The Berry force: first nonadiabatic correction in time-dependent density functional theory

Suppose that the many-electron state depends, up to a phase, on the density at the same instant and on nothing earlier. The potential that drives a density history n(r,t) is then

v(r,t) = −δF/δn(r) + ∫ Ω(r,r′) ∂n(r′,t)/∂t dr′,

Ω(r,r′) = −2ħ Im⟨δΦ/δn(r)|δΦ/δn(r′)⟩.

Here Φ[n] is the ground state with density n and F[n] is its internal energy. The first term is the adiabatic potential and the second is the Berry force. We derive this law from the action, prove that it agrees with the Schrödinger equation to first order in time derivatives when there is a gap, and apply it to a model of the magnetisation of bcc Fe.

1. Premises and notation

A dot denotes a time derivative. States are normalised, and inner products are antilinear in the left argument.

Premise 1 (densities). The Hamiltonian is

Ĥ(t) = Ĥ₀ + Σ_a v_a(t) n̂_a.   (1)

The time-independent part Ĥ₀ contains the kinetic energy, the interaction and any fixed external fields. The n̂_a are a finite set of Hermitian operators, their expectation values n_a are the densities, and the real numbers v_a are the potentials. For the particle density, n̂_a is the number of electrons in a cell of space and v_a is the potential energy there. For the magnetisation, n̂_a is one Cartesian component of the spin magnetic moment of a cell and v_a is minus that component of the magnetic field, which couples to the spin alone.

We write ∂_a for ∂/∂n_a. Continuum notation follows by replacing the index a with a position r, sums with integrals, and ∂_a with δ/δn(r).

A combination of the n̂_a that has the ground state as an eigenvector, such as the total electron number, is removed from the set. A potential coupled to such a combination changes the phase of that state and leaves its density as it was. For the particle density, v is therefore fixed up to a spatial constant.

Premise 2 (ground states). Each n in the range considered is the ground-state density of one static potential u[n]. The ground state Φ[n] of Ĥ_u = Ĥ₀ + Σ_a u_a n̂_a has energy E, is nondegenerate, and lies a gap Δ > 0 below the other eigenstates. Both Φ and u are smooth functions of n.

Premise 3 (histories). The system starts at t = 0 in a fixed ground state. Each density history considered is produced by one potential history, with a state Ψ(t) that obeys iħ ∂Ψ/∂t = ĤΨ. Neither v(t) nor Ψ(t) depends on the density at times later than t.

Premise 4 (slowness). The density is a smooth function of t/τ that starts from rest, with all its time derivatives zero at t = 0. The potential and the state, apart from its overall phase, have expansions in powers of 1/τ that start from the instantaneous ground state. Each time derivative then counts as one order. This premise is used in Section 5 and in the conclusions drawn from it.

Define F[n] = ⟨Φ[n]|Ĥ₀|Φ[n]⟩. In the trial state Φ[n′], the expectation value of Ĥ_u is F[n′] + Σ_a u_a n′_a. By the Rayleigh–Ritz principle it is smallest when n′ is the ground-state density of u. Its gradient vanishes there, so

u_a[n] = −∂_aF.   (2)

2. The action and its endpoint term

On the interval from 0 to t₁, define the internal action

A[n] = ∫ ⟨Ψ| iħ ∂/∂t − Ĥ₀ |Ψ⟩ dt.   (3)

Change the history by δn(t), so that the state changes by δΨ(t), with δΨ(0) = 0. The variation of the ket contains a time derivative of δΨ, which we move to the bra with

⟨Ψ| iħ ∂δΨ/∂t⟩ = iħ d⟨Ψ|δΨ⟩/dt + ⟨iħ ∂Ψ/∂t|δΨ⟩.

Since Ĥ₀ is Hermitian, the variation of the ket is the complex conjugate of the variation of the bra plus the total derivative. Hence

δA = ∫ 2 Re⟨δΨ| iħ ∂/∂t − Ĥ₀ |Ψ⟩ dt + iħ⟨Ψ(t₁)|δΨ(t₁)⟩.   (4)

The Schrödinger equation turns (iħ ∂/∂t − Ĥ₀)Ψ into Σ_a v_a n̂_a Ψ, and 2 Re⟨δΨ|n̂_a|Ψ⟩ is δn_a. Equation (4) becomes

∫ Σ_a v_a δn_a dt = δA − iħ⟨Ψ(t₁)|δΨ(t₁)⟩.   (5)

Without the last term, (5) would make v_a(t) the functional derivative of A with respect to n_a(t). The kernel δv_a(t)/δn_b(t′) would then be a second derivative, symmetric under exchange of (a,t) with (b,t′). By Premise 3 the kernel vanishes for t′ > t. Symmetry would make it vanish for t′ < t as well, and the potential could have no memory. This conflict between symmetry and memory is the causality paradox.

The endpoint term removes the conflict. The final state depends on the density at earlier times, so δΨ(t₁) cannot be set to zero independently of δn, and v is not the derivative of A alone. We therefore keep this term in what follows.

3. The instantaneous-density ansatz

The ansatz is

Ψ(t) = exp(iγ(t)) Φ[n(t)],   (6)

where the real phase γ may depend on the whole history. This state has the density n(t) by construction. We determine v by requiring (5) to hold for all variations within the form (6). By (4), this is the same as requiring that the projection 2 Re⟨δΨ| iħ ∂/∂t − Ĥ |Ψ⟩ of the Schrödinger equation vanish for those variations.

Step 1: evaluate the action. The chain rule gives dΦ/dt = Σ_a ṅ_a ∂_aΦ. Define the Berry connection

C_a[n] = iħ⟨Φ|∂_aΦ⟩.   (7)

Differentiating ⟨Φ|Φ⟩ = 1 gives Re⟨Φ|∂_aΦ⟩ = 0, so C_a is real. Inserting (6) into (3) gives

A = −ħ[γ(t₁) − γ(0)] + ∫ (Σ_a C_a ṅ_a − F) dt.   (8)

Step 2: vary it. The connection changes because it depends on n, and the velocity changes by the time derivative of δn:

δ ∫ Σ_b C_b ṅ_b dt = ∫ [Σ_ab (∂_aC_b) δn_a ṅ_b + Σ_a C_a d(δn_a)/dt] dt.

Integrate the last term by parts, using dC_a/dt = Σ_b (∂_bC_a) ṅ_b and δn(0) = 0. With δγ(0) = 0, the result is

δA = −ħ δγ(t₁) + Σ_a C_a δn_a(t₁) + ∫ Σ_a δn_a [−∂_aF + Σ_b (∂_aC_b − ∂_bC_a) ṅ_b] dt.

Step 3: evaluate the endpoint term. From (6), δΨ = exp(iγ)(i δγ Φ + Σ_a δn_a ∂_aΦ), so

iħ⟨Ψ(t₁)|δΨ(t₁)⟩ = −ħ δγ(t₁) + Σ_a C_a δn_a(t₁).

These are the two boundary terms of Step 2. They cancel in (5), and with them goes all dependence on the phase γ.

Step 4: compare the integrands. The variation δn_a(t) is arbitrary, so

v_a = −∂_aF + Σ_b Ω_ab ṅ_b,   (9)

with Ω_ab = ∂_aC_b − ∂_bC_a.

Step 5: express Ω through the state. Differentiating (7) gives

∂_aC_b = iħ⟨∂_aΦ|∂_bΦ⟩ + iħ⟨Φ|∂_a∂_bΦ⟩.

The second term is symmetric in a and b and drops out of Ω. Exchanging a and b in the inner product of the first term conjugates it, and a number minus its conjugate is 2i times its imaginary part. Therefore

Ω_ab = −2ħ Im⟨∂_aΦ|∂_bΦ⟩.   (10)

This is the Berry curvature of the ground state on the space of densities. In continuum notation, (9) and (10) are the two formulas at the top of the page.

Equation (9) can be read as a balance of forces on the coordinate n_a. The energy F + Σ_b v_b n_b exerts the force −∂_aF − v_a, the motion adds the Berry force Σ_b Ω_ab ṅ_b, and the two sum to zero.

4. Properties of the Berry force

Independence of phase. Replace Φ by exp(iΛ[n])Φ with a smooth real function Λ. Then C_a becomes C_a − ħ ∂_aΛ. Mixed second derivatives of Λ commute, so Ω and the potential (9) are unchanged.

Antisymmetry. By its definition, Ω is real and Ω_ab = −Ω_ba. Its diagonal elements vanish, so a Berry force needs at least two density variables.

No work. The power delivered by the Berry force is Σ_ab ṅ_a Ω_ab ṅ_b. Exchanging the summation indices changes the sign of this sum, so it is zero. Multiplying (9) by ṅ_a and summing gives dF/dt = −Σ_a v_a ṅ_a, and hence

d/dt (F + Σ_a v_a n_a) = Σ_a n_a dv_a/dt.

In a static potential the energy is conserved, and the Berry force causes no damping.

Causality. Linearise (9) about a density at rest. The change of Ω multiplies ṅ and is of second order in the amplitude, so

δv_a(t)/δn_b(t′) = −(∂_a∂_bF) δ(t − t′) + Ω_ab δ′(t − t′),   (11)

where δ′ is the derivative of the delta function. This kernel is concentrated at t = t′ and is thus causal. It is also symmetric under exchange of (a,t) with (b,t′), because Ω and δ′ each change sign. The ansatz meets both demands of Section 2 by having no memory.

5. The Schrödinger equation gives the same first-order term

The ansatz omits the admixture of excited states caused by the motion. That admixture is itself of first order in 1/τ, so we must show that it leaves (9) unchanged at this order.

Let Ψ solve the Schrödinger equation and let n(t) be its density. By Premise 4,

Ψ = exp(iγ)(Φ[n(t)] + Φ₁ + …),   v_a = u_a[n(t)] + w_a + …,   (12)

where Φ₁ and w_a are of first order. Choose γ so that the overlap of the bracket with Φ is real. Normalisation then makes the first-order part of that overlap vanish. Since Φ already carries the whole density n(t), the first-order change of the density vanishes too. Thus

⟨Φ|Φ₁⟩ = 0,   2 Re⟨Φ|n̂_a|Φ₁⟩ = 0 for every a.   (13)

Write −ħ dγ/dt = E + ε + …, with ε real and of first order. At zeroth order the Schrödinger equation is Ĥ_uΦ = EΦ. The terms dΦ₁/dt, εΦ₁ and w_a n̂_a Φ₁ are of second order, so the first-order equation is

iħ Σ_b ṅ_b ∂_bΦ + εΦ = (Ĥ_u − E)Φ₁ + Σ_b w_b n̂_b Φ.   (14)

Take the inner product of (14) with ∂_aΦ and keep twice the real part. The four terms behave as follows.

The first term on the left gives Σ_b 2 Re(iħ⟨∂_aΦ|∂_bΦ⟩) ṅ_b, which is Σ_b Ω_ab ṅ_b by (10).

The second term on the left gives 2ε Re⟨∂_aΦ|Φ⟩, which vanishes by normalisation.

The last term on the right contains 2 Re⟨∂_aΦ|n̂_b|Φ⟩ = ∂_a n_b. This is 1 for a = b and 0 otherwise, so the term gives w_a.

For the term with Φ₁, differentiate the eigenvalue equation Ĥ_uΦ = EΦ with respect to n_a:

(Ĥ_u − E) ∂_aΦ = [∂_aE − Σ_b (∂_a u_b) n̂_b] Φ.   (15)

Because Ĥ_u − E is Hermitian, it can act on the bra, and (15) gives

2 Re⟨∂_aΦ|Ĥ_u − E|Φ₁⟩ = (∂_aE) 2 Re⟨Φ|Φ₁⟩ − Σ_b (∂_a u_b) 2 Re⟨Φ|n̂_b|Φ₁⟩.

Both parts vanish by (13).

What remains is w_a = Σ_b Ω_ab ṅ_b. Together with (2), this is (9). Under Premises 1 to 4, the Berry force is therefore the whole first-order correction to the adiabatic potential. The admixture Φ₁ need not vanish: it drops out because it carries no density.

6. The curvature in linear response

Let |k⟩ be the excited eigenstates of Ĥ_u, with excitation energies Δ_k ≥ Δ. Define the matrices

Z_ab(k) = ⟨Φ|n̂_a|k⟩⟨k|n̂_b|Φ⟩.

Each is Hermitian, so its real part is symmetric and its imaginary part is antisymmetric. For perturbations proportional to exp(−iωt), write δn_a = Σ_b χ_ab(ω) δv_b. For ħ|ω| < Δ no denominator vanishes, and the Kubo formula reads

χ(ω) = Σ_k [Z(k)/(ħω − Δ_k) − Z(k)*/(ħω + Δ_k)]
     = −Σ_k [2Δ_k Re Z(k) + 2iħω Im Z(k)]/(Δ_k² − ħ²ω²),   (16)

where the star conjugates each element. Expanding in ω gives

χ(ω) = χ₀ + iωG − ω²L + O(ω³),   (17)

with the three real matrices

χ₀ = −2 Σ_k Re Z(k)/Δ_k,
G = −2ħ Σ_k Im Z(k)/Δ_k²,
L = 2ħ² Σ_k Re Z(k)/Δ_k³.

For a real nonzero vector c, the sum Σ_ab c_a Z_ab(k) c_b equals |⟨k|Σ_a c_a n̂_a|Φ⟩|². By Premise 1 this is positive for at least one k, since otherwise Φ would be an eigenvector of Σ_a c_a n̂_a. So L is positive definite, and χ₀ is negative definite and has a symmetric inverse K. By (2), K_ab = ∂_b u_a = −∂_a∂_bF.

Use (χ₀ + D)⁻¹ = K − KDK + KDKDK − … with D = iωG − ω²L:

χ⁻¹(ω) = K − iω KGK + ω²(KLK − KGKGK) + O(ω³).   (18)

To identify the linear term, apply first-order perturbation theory to the ground state. Apart from an imaginary multiple of Φ, which does not contribute to the curvature,

∂Φ/∂u_a = −Σ_k |k⟩⟨k|n̂_a|Φ⟩/Δ_k.

It follows that G_ab = −2ħ Im⟨∂Φ/∂u_a|∂Φ/∂u_b⟩. The chain rule ∂_a = Σ_c K_ca ∂/∂u_c then turns (10) into

Ω = KGK.   (19)

The first two terms of (18) are thus K − iωΩ, which is the Fourier transform of the kernel (11). The Berry force is the part of the inverse response function that is linear in frequency.

7. Real ground states

Suppose that Ĥ₀ and all the n̂_a are real matrices in one fixed basis. Then Ĥ_u is real, and the complex conjugate of Φ is also a ground state. By nondegeneracy the two differ by a phase, so Φ[n] can be chosen real for every n. Its derivatives are then real, and (10) gives Ω = 0.

The condition holds for the particle density when Ĥ₀ consists of kinetic energy, Coulomb interaction and scalar potentials, in the basis of positions and spin projections along z. It still holds if the z component of the magnetisation is added to the densities.

By Section 5 the first-order correction then vanishes, and corrections to the adiabatic potential begin at second order in time derivatives. In linear response we can give that term. Equation (19) implies G = 0, and ω² in (18) stands for −d²/dt², so

δv_a = −Σ_b (∂_a∂_bF) δn_b − Σ_b M_ab d²δn_b/dt² + …,   M = KLK.   (20)

Since L is positive definite and K is symmetric and invertible, M is positive definite. The second-order term is therefore present, and it acts as an inertia of the density.

The argument needs a whole neighbourhood of real ground states, because (10) contains derivatives of Φ. One real state is not enough, as Section 9 shows for the magnetisation.

8. The Kohn–Sham potential

Assume that a noninteracting system with the same density history also satisfies Premises 1 to 4. Call its potential vˢ, its internal energy Fˢ and its curvature Ωˢ. Equation (9) holds for both systems. The Hartree, exchange and correlation potential is the difference vˢ − v, so to first order

vˢ_a − v_a = ∂_a(F − Fˢ) + Σ_b (Ωˢ_ab − Ω_ab) ṅ_b.   (21)

The first term is the ground-state functional evaluated at the instantaneous density. Its first correction is set by the difference between the curvatures of the Kohn–Sham state and the interacting state. That difference is antisymmetric, so this correction does no work either.

9. The magnetisation as the slow variable

Divide a crystal into cells j with one atom each. Let Ŝ_j be the electron spin in cell j, in units of ħ. The components for one cell obey [Ŝ_jx, Ŝ_jy] = iŜ_jz and its cyclic permutations, and operators of different cells commute. The magnetic moment is −gμB Ŝ_j, where μB is the Bohr magneton and g > 0.

Take a reference state Φ_ref in which every cell has the mean spin −s along z, so that its moment μ = gμB s points along +z. As an expectation value, s need not be an integer or half an integer. Rotate the spins of each cell through the polar angles θ_j and φ_j:

Φ = Π_j exp(−iφ_j Ŝ_jz) exp(−iθ_j Ŝ_jy) exp(iφ_j Ŝ_jz) Φ_ref.   (22)

The three factors of a cell combine into the single rotation exp[−iθ_j(Ŝ_jy cos φ_j − Ŝ_jx sin φ_j)], which is the identity at θ_j = 0 for every φ_j.

The moment of cell j is now μe_j, with the unit vector e_j = (sin θ_j cos φ_j, sin θ_j sin φ_j, cos θ_j).

Our model premise is that the moments are rigid: the ansatz (6) holds with Φ taken from the family (22), and F is the expectation value of Ĥ₀ in that family. The steps of Section 3 need no more than a smooth normalised family labelled by its own density. They therefore apply with the angles as coordinates and the variations restricted to the angles.

Differentiating (22) with respect to φ_j brings down −iŜ_jz on the far left and iŜ_jz next to Φ_ref. Differentiating with respect to θ_j brings down −i(Ŝ_jy cos φ_j − Ŝ_jx sin φ_j), which can be placed next to Φ_ref. The connection (7) for cell j is then

C_φ = ħ⟨Φ|Ŝ_jz|Φ⟩ − ħ⟨Φ_ref|Ŝ_jz|Φ_ref⟩ = ħs(1 − cos θ_j),
C_θ = ħ⟨Φ_ref|Ŝ_jy cos φ_j − Ŝ_jx sin φ_j|Φ_ref⟩ = 0.

Neither depends on the angles of another cell, so the curvature has no elements between different cells. Within a cell,

Ω_θφ = ∂C_φ/∂θ_j − ∂C_θ/∂φ_j = ħs sin θ_j.   (23)

Near the z axis, θ cos φ and θ sin φ, and with them the state (22), are smooth functions of the components e_x and e_y, which we can use as coordinates. The Jacobian ∂(e_x,e_y)/∂(θ,φ) is sin θ cos θ, so Ω_xy = ħs/cos θ. This equals ħs at θ = 0, even if Φ_ref is real. A tilt towards y is generated by the real matrix Ŝ_jx, whose rotation operator is complex, so the neighbouring states are not all real and Section 7 does not apply.

In fields B_j, the energy F + Σ_a v_a n_a is

U = F − μ Σ_j B_j·e_j.

With (23), the force law (9) becomes the pair

∂U/∂θ_j = ħs sin θ_j dφ_j/dt,
∂U/∂φ_j = −ħs sin θ_j dθ_j/dt.   (24)

Let e_θ and e_φ be the unit vectors of increasing θ and φ at e_j. The velocity de_j/dt has the components dθ_j/dt and sin θ_j dφ_j/dt along them. The gradient ∂U/∂e_j has the components ∂U/∂θ_j and (1/sin θ_j) ∂U/∂φ_j. Since e_j × e_θ = e_φ and e_j × e_φ = −e_θ, the pair (24) is equivalent to

ħs de_j/dt = e_j × ∂U/∂e_j.   (25)

This is the Landau–Lifshitz equation without damping. Its entire left side comes from the Berry force. Without that force, (24) would reduce to the condition for static equilibrium.

10. Numerical illustration: a spin wave in a model of bcc Fe

Put the cells on a body-centred cubic lattice with cube edge d. Each site has 8 nearest neighbours, at (±d/2, ±d/2, ±d/2). Assume that the internal energy is, up to a constant,

F = −J Σ e_j·e_l,

where the sum counts each nearest-neighbour pair once, and apply a uniform field B along z. The scalar product is

e_j·e_l = cos θ_j cos θ_l + sin θ_j sin θ_l cos(φ_j − φ_l).

Try a conical wave with θ_j = θ and φ_j = ωt − q·R_j, where R_j is the position of site j. The derivative ∂U/∂φ_j is J sin²θ Σ_l sin(φ_j − φ_l). It vanishes because the neighbours come in opposite pairs, so the second equation of (24) is satisfied with constant θ.

The average of cos(φ_j − φ_l) over the 8 neighbours is

c_q = cos(q_x d/2) cos(q_y d/2) cos(q_z d/2).

Differentiating U with respect to θ_j, and then setting all polar angles equal to θ, gives

∂U/∂θ_j = sin θ [μB + 8J(1 − c_q) cos θ].

The first equation of (24) equates this to ħsω sin θ. With μ = gμB s,

ħω = gμB B + (8J/s)(1 − c_q) cos θ.   (26)

At q = 0 the exchange term vanishes and s cancels, which leaves the Larmor frequency gμB B/ħ. At other wave vectors the exchange term is inversely proportional to s, the coefficient of the curvature (23).

For the moment we take the compiled spin moment of bcc Fe, 2.13 μB per atom (Ekholm 2018). The values g = 2 and J = 20 meV are assumed parameters. The results below belong to the rigid-moment model with these parameters.

Choose B = 1 T, a cone angle θ = 0.2 rad, and a wave along a cube axis with a wavelength of 20 cube edges. The product qd is then fixed, so the value of d is not needed. We obtain:

Spin per atom: s = 1.065
Curvature per atom, from (23): Ω_θφ = 0.212 ħ
Lattice factor: 1 − c_q = 0.0123
Field term of (26): 0.116 meV
Exchange term of (26): 1.81 meV
Sum: ħω = 1.93 meV
Precession frequency: ω/2π = 466 GHz

The Berry force on the coordinate θ_j is Ω_θφ ω = 0.408 meV per radian. It pushes each moment away from the z axis and balances the restoring force −∂U/∂θ_j of the exchange and the applied field.

To hold the same cone at rest, one could add at every site a field b along the local direction e_θ. Such a field exerts the force μb on θ_j, so

b = Ω_θφ ω/μ = ħω sin θ/(gμB) = 3.31 T.

In the precessing wave the Berry force takes the place of this field. It points along e_θ while each moment moves along e_φ, so it does no work, and the cone keeps its angle and its energy.

The wavelength decides which term of (26) sets the precession, as the plot of ħω and its two terms shows for a wave along a cube axis with B = 1 T, θ = 0.2 rad and J = 20 meV. The terms are equal at a wavelength of 79 cube edges. Shorter waves, including our example, are governed by the exchange term, which is inversely proportional to the coefficient s of the curvature, while longer waves approach the Larmor value of 0.116 meV, from which s cancels.

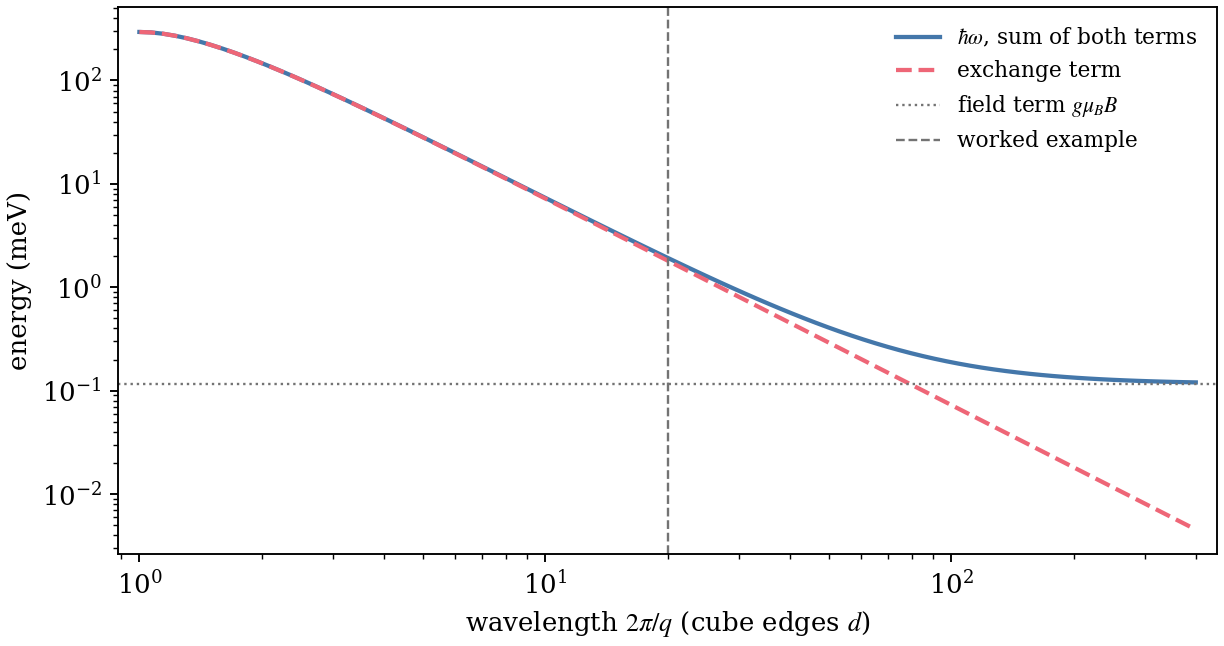

